Lecturer: Model the gap-closing array of a silicon carbide inchworm motor as rigid conducting fingers of width w in vacuum, alternately fixed and moving, with voltage V between the two sets. Initially each moving finger faces a front gap g₀ and a back gap rg₀, with r > 1. Treat each gap as a parallel-plate capacitor of area A, omitting fringing fields and the array's ends.

Student: The back gap pulls backward. Why not make it huge?

Lecturer: It costs length. With vacuum permittivity ε₀, the initial net force per moving finger and the pitch are

F = ε₀AV²(1 − 1/r²)/(2g₀²), p = g₀(1 + r) + 2w.

The force per unit array length, f = F/p, is stationary in r when the fractional gains of force and pitch balance:

2/(r³ − r) = g₀/p, or r³ − 3r = 2 + 4w/g₀.

The cubic's left side increases for r > 1, giving one root there, rₘ. It is the maximum, since f is positive and vanishes as r → 1 and r → ∞. Substituting p = g₀(rₘ³ − rₘ)/2 gives

fₘ = ε₀AV²/(rₘg₀)³.

Assume w = 1 µm, g₀ = 2 µm, A = 1000 µm² and V = 30 V. This model has rₘ = 2.196 and fₘ = 0.0941 N/m. Start each change from there.

Student: Double the finger width. I would narrow the back gap to recover space.

Lecturer: Widen it. The longer pitch lowers g₀/p, so extra gap costs fractionally less. Differentiating the cubic predicts, to first order,

Δrₘ ≈ 4Δw/[3g₀(rₘ² − 1)] = 0.174.

The maximum force still falls, because f decreases with w at every r. Without readjusting the gap you keep the fraction p/(p + 2w) = 0.808 of f; readjusting must do better.

Student: And the calculation?

Lecturer: The new root is 2.355, a rise of 0.159, and fₘ is multiplied by 0.810. Readjusting recovers less than one percent of the original force per length.

Student: Halve the front gap instead. The inverse square says four times the force.

Lecturer: You forgot the pitch. First halve both g₀ and w: rₘ stays, F quadruples and p halves, so fₘ grows eightfold. Now restore w, which is the doubling we just studied. Expect a larger rₘ and a gain below eight. Calculation gives rₘ = 2.355 again and a factor of 6.48. Although the ratio rises, the back gap itself shrinks from 4.39 to 2.36 µm.

Student: Double the voltage, then. The backward pull grows, so surely the back gap must widen.

Lecturer: The forward pull grows by the same factor, and V is absent from the cubic. The optimum stays put, while fₘ quadruples to 0.376 N/m.

Student: Then make the fingers vanishingly thin. Can't I pack in unlimited force?

Lecturer: Thinning lowers rₘ and raises fₘ, but the gaps still take up length, so expect a finite gain. As w → 0, with the fingers still taken as rigid, the cubic becomes

(r − 2)(r + 1)² = 0.

Thus rₘ falls to 2 and fₘ rises to ε₀AV²/(8g₀³) = 0.125 N/m. At this front gap, area and voltage, thinning our fingers can gain at most 32 percent.

The force per unit array length f is plotted against r for vanishing width, our width of 1 µm and double that width, all at g₀ = 2 µm, A = 1000 µm² and V = 30 V. As the fingers thicken, the whole curve drops and its peak moves from r = 2 to 2.196 and then 2.355. The peaks are broad, which is why readjusting the back gap recovers so little.

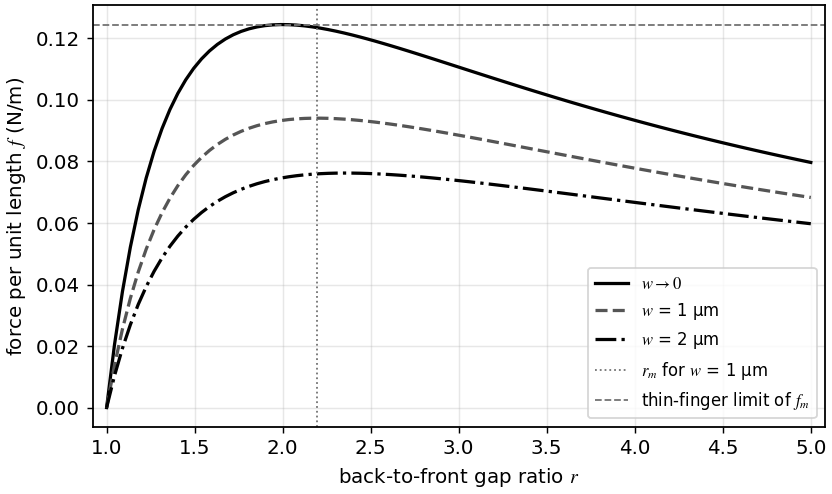

